\section*{Composition contrast of a segregated GaAsSb/GaAs superlattice}

\subsection*{Problem}

A superlattice repeats $N=8$ layers of GaAsSb and $M=4$ layers of GaAs. One layer is one complete group-V plane with its Ga plane. The Sb supply per alloy layer, divided by the number of group-V sites in a layer, is the nominal fraction $x_0=0.30$. No Sb is supplied during the GaAs layers.

Model parameters, all assumed:
\begin{itemize}
\item segregation coefficient $R=0.70$, the same in every layer;
\item group-V site density per layer $\sigma=6.0 \times 10^{14}\ \mathrm{cm^{-2}}$;
\item layer spacing $d=0.28\ \mathrm{nm}$, the same in alloy and barrier.
\end{itemize}

Premises: no Sb desorbs, buried Sb stays in its layer, and As fills every group-V site that Sb leaves free. All results below are those of this model.

Find:
\begin{enumerate}
\item[(a)] the periodic Sb profile, and the contrast $\Delta$ between the last alloy layer and the last barrier layer;
\item[(b)] the areal density of Sb that enters the barrier in each period;
\item[(c)] the smallest whole number of barrier layers that gives a contrast of at least $\Delta_t=0.25$, with $N$, $x_0$ and $R$ unchanged;
\item[(d)] the split of the original period $P=N+M$ that maximises $\Delta$ at fixed $x_0$ and $R$;
\item[(e)] the contrast in the first period, grown on a surface without Sb.
\end{enumerate}

\subsection*{Solution}

\paragraph{Layer balance.}
Let $c_n$ be the fraction of group-V sites in layer $n$ that hold buried Sb. Let $s_n$ be the number of floating Sb atoms per site after layer $n$ is complete. Floating atoms are not counted in $c_n$. Let $u_n$ be the supply per site: $u_n=x_0$ in the alloy, $u_n=0$ in the barrier.

Layer $n$ has $s_{n-1}+u_n$ Sb atoms per site available. The fraction $R$ of them floats up and the rest is buried:
\begin{equation}
s_n=R\,(s_{n-1}+u_n),\qquad c_n=(1-R)(s_{n-1}+u_n).
\end{equation}
Division gives $s_n=Rc_n/(1-R)$. Used for layer $n-1$, this eliminates $s$:
\begin{equation}
c_n=R\,c_{n-1}+(1-R)\,u_n .
\end{equation}
Two runs with the same supply and different starts differ by an amount that shrinks by the factor $R$ per layer. For $0<R<1$ all starts therefore lead to the same periodic profile.

\subsubsection*{(a) Periodic profile and contrast}

Call the last alloy layer the peak, $c_A$, and the last barrier layer the valley, $c_B$. In the alloy the recursion reads $c_n-x_0=R(c_{n-1}-x_0)$. Starting from the valley of the previous period, alloy layer $j$ has
\begin{equation}
c_j=x_0-(x_0-c_B)R^{j},\qquad j=1,\dots,N .
\end{equation}
In the barrier each layer keeps the factor $R$:
\begin{equation}
c_{N+m}=c_A R^{m},\qquad m=1,\dots,M .
\end{equation}
The ends of the two stages give two conditions:
\begin{equation}
c_A=x_0(1-R^N)+R^N c_B,\qquad c_B=R^M c_A .
\end{equation}
Insert the second in the first and solve:
\begin{equation}
c_A=x_0\,\frac{1-R^N}{1-R^{N+M}},\qquad
c_B=x_0\,\frac{R^M(1-R^N)}{1-R^{N+M}} .
\end{equation}
The difference is the contrast:
\begin{equation}
\boxed{\;\Delta=c_A-c_B=x_0\,\frac{(1-R^N)(1-R^M)}{1-R^{N+M}}\;}
\end{equation}

Since $R^{N+M}<R^N$, the peak obeys $c_A<x_0$, and $c_B<c_A$. The fraction thus rises through the alloy and falls through the barrier, so $\Delta$ is the full peak-to-valley difference.

Numbers:
\begin{align}
R^N&=0.0576,\qquad R^M=0.240,\qquad R^{N+M}=0.0138,\\
c_A&=0.287,\qquad c_B=0.0688,\qquad \Delta=0.218.
\end{align}

The layer fractions of one period are:

\begin{center}
\begin{tabular}{lcc}
Layer & Supply $u_n$ & Buried fraction $c_n$\\ \hline
alloy 1 & $x_0$ & $0.138$\\
alloy 2 & $x_0$ & $0.187$\\
alloy 3 & $x_0$ & $0.221$\\
alloy 4 & $x_0$ & $0.244$\\
alloy 5 & $x_0$ & $0.261$\\
alloy 6 & $x_0$ & $0.273$\\
alloy 7 & $x_0$ & $0.281$\\
alloy 8 & $x_0$ & $0.287$\\
barrier 1 & 0 & $0.201$\\
barrier 2 & 0 & $0.140$\\
barrier 3 & 0 & $0.0983$\\
barrier 4 & 0 & $0.0688$
\end{tabular}
\end{center}

\paragraph{Check by conservation.}
Sum the recursion over one period. Periodicity makes the sums of $c_n$ and $c_{n-1}$ equal, so
\begin{equation}
(1-R)\sum_{n=1}^{P}c_n=(1-R)Nx_0
\quad\Longrightarrow\quad
\sum_{n=1}^{P}c_n=Nx_0=2.40.
\end{equation}
Segregation redistributes the Sb and leaves the mean fraction at $Nx_0/P=0.200$.

\subsubsection*{(b) Sb carried into the barrier}

The floating areal density is $\sigma s_n=\sigma Rc_n/(1-R)$. At the two ends of the barrier it is
\begin{align}
\sigma s_A&=\frac{\sigma R c_A}{1-R}=4.01 \times 10^{14}\ \mathrm{cm^{-2}},\\
\sigma s_B&=\frac{\sigma R c_B}{1-R}=9.64 \times 10^{13}\ \mathrm{cm^{-2}}.
\end{align}
No Sb arrives during barrier growth, so the loss of floating Sb equals the Sb buried there:
\begin{equation}
n_{\mathrm{bar}}=\sigma(s_A-s_B)=\frac{\sigma R}{1-R}\,\Delta
=3.05 \times 10^{14}\ \mathrm{cm^{-2}} .
\end{equation}
The supply per period is
\begin{equation}
n_{\mathrm{sup}}=\sigma N x_0=1.44 \times 10^{15}\ \mathrm{cm^{-2}} .
\end{equation}
The barrier therefore takes $n_{\mathrm{bar}}/n_{\mathrm{sup}}=21.2\,\%$ of the Sb supplied.

\subsubsection*{(c) Barrier thickness for a target contrast}

Write $a=R^N$, $q=R^M$ and $\eta=\Delta_t/x_0=0.833$. Treat $M$ as continuous for the moment. Then
\begin{equation}
\frac{\Delta}{x_0}=\frac{(1-a)(1-q)}{1-aq},\qquad
\frac{\partial}{\partial q}\!\left(\frac{\Delta}{x_0}\right)
=-\frac{(1-a)^2}{(1-aq)^2}<0 .
\end{equation}
A thicker barrier lowers $q$ and so raises $\Delta$. The limit $M\to\infty$ is
\begin{equation}
\Delta_\infty=x_0(1-R^N)=0.283 .
\end{equation}
The target lies below this limit and can be reached. Setting the contrast ratio equal to $\eta$ gives
\begin{equation}
(1-a)(1-q)=\eta(1-aq)
\quad\Longrightarrow\quad
q_t=\frac{1-a-\eta}{1-a-\eta a}=0.122 .
\end{equation}
Define the decay length of the Sb tail by $R=e^{-d/\ell}$:
\begin{equation}
\ell=\frac{d}{\ln(1/R)}=0.785\ \mathrm{nm} .
\end{equation}
The continuous barrier thickness and layer number are
\begin{equation}
t_t=\ell\ln\frac{1}{q_t}=1.65\ \mathrm{nm},\qquad
M_t=\frac{t_t}{d}=5.90.
\end{equation}
Rounding up gives $M=6$ layers, a barrier of $1.68\ \mathrm{nm}$. The contrast is then $0.251$. One layer fewer gives $0.237$, which misses the target.

The plot below shows the periodic contrast $\Delta$ against the number of barrier layers $M$, treated as continuous, with $N=8$, $x_0=0.30$ and $R=0.70$ held fixed. The curve crosses the target $\Delta_t$ at $M_t=5.90$ and flattens towards the limit $\Delta_\infty$, so each further barrier layer adds less contrast.

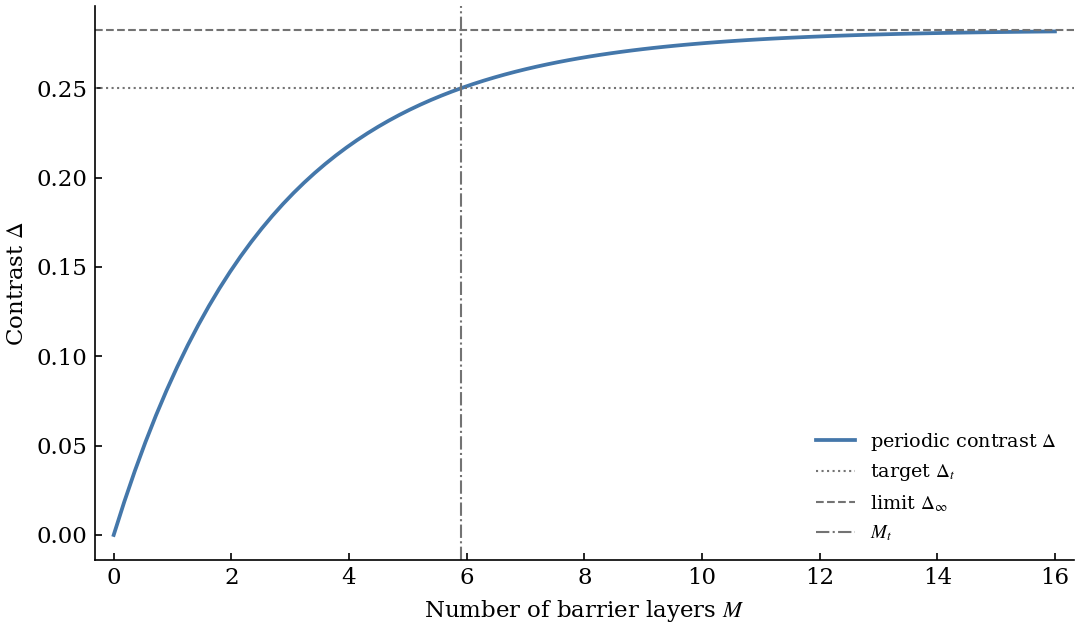

\subsubsection*{(d) Best split of a fixed period}

Hold $P=12$ layers, or $Pd=3.36\ \mathrm{nm}$. The denominator of $\Delta$ is fixed, and the numerator is
\begin{equation}
(1-R^N)(1-R^{P-N})=1+R^P-\left(R^N+R^{P-N}\right).
\end{equation}
The two terms in the last bracket have the fixed product $R^P$. The inequality of arithmetic and geometric means gives
\begin{equation}
R^N+R^{P-N}\ge 2R^{P/2},
\end{equation}
with equality at $N=P/2$. Here $P$ is even, so the optimum is $N=M=6$. With $h=R^{P/2}$,
\begin{equation}
\Delta_{\max}=x_0\frac{(1-h)^2}{1-h^2}
=x_0\frac{1-h}{1+h}
=x_0\tanh\!\left(\frac{Pd}{4\ell}\right)=0.237 .
\end{equation}
This exceeds the value $0.218$ of part (a). The equal split also changes the mean Sb fraction, from $0.200$ to $x_0/2=0.150$.

\subsubsection*{(e) First period}

Let $w_p$ and $v_p$ be the peak and valley fractions in period $p$. A surface without floating Sb enters the recursion as $v_0=0$. One full period gives
\begin{equation}
v_p=R^M w_p,\qquad w_p=x_0(1-R^N)+R^N v_{p-1}.
\end{equation}
Subtract the periodic solution from these relations:
\begin{equation}
v_p-c_B=R^{P}(v_{p-1}-c_B)
\quad\Longrightarrow\quad
v_p=c_B\left(1-R^{pP}\right).
\end{equation}
Since $w_p=v_p/R^M$ and $c_A=c_B/R^M$, peak and valley carry the same factor, and so does the contrast:
\begin{equation}
\Delta_p=w_p-v_p=\Delta\left(1-R^{pP}\right).
\end{equation}
For $p=1$ this gives $\Delta_1=0.2148$, against $\Delta=0.2178$ in the periodic state. The relative shortfall is $R^P=1.38\,\%$.

\subsection*{Results}

\begin{itemize}
\item[(a)] $c_A=0.287$, $c_B=0.0688$, $\Delta=0.218$.
\item[(b)] $n_{\mathrm{bar}}=3.05 \times 10^{14}\ \mathrm{cm^{-2}}$ per period.
\item[(c)] $M=6$, a barrier of $1.68\ \mathrm{nm}$.
\item[(d)] $N=M=6$, $\Delta_{\max}=0.237$.
\item[(e)] $\Delta_1=0.2148$.
\end{itemize}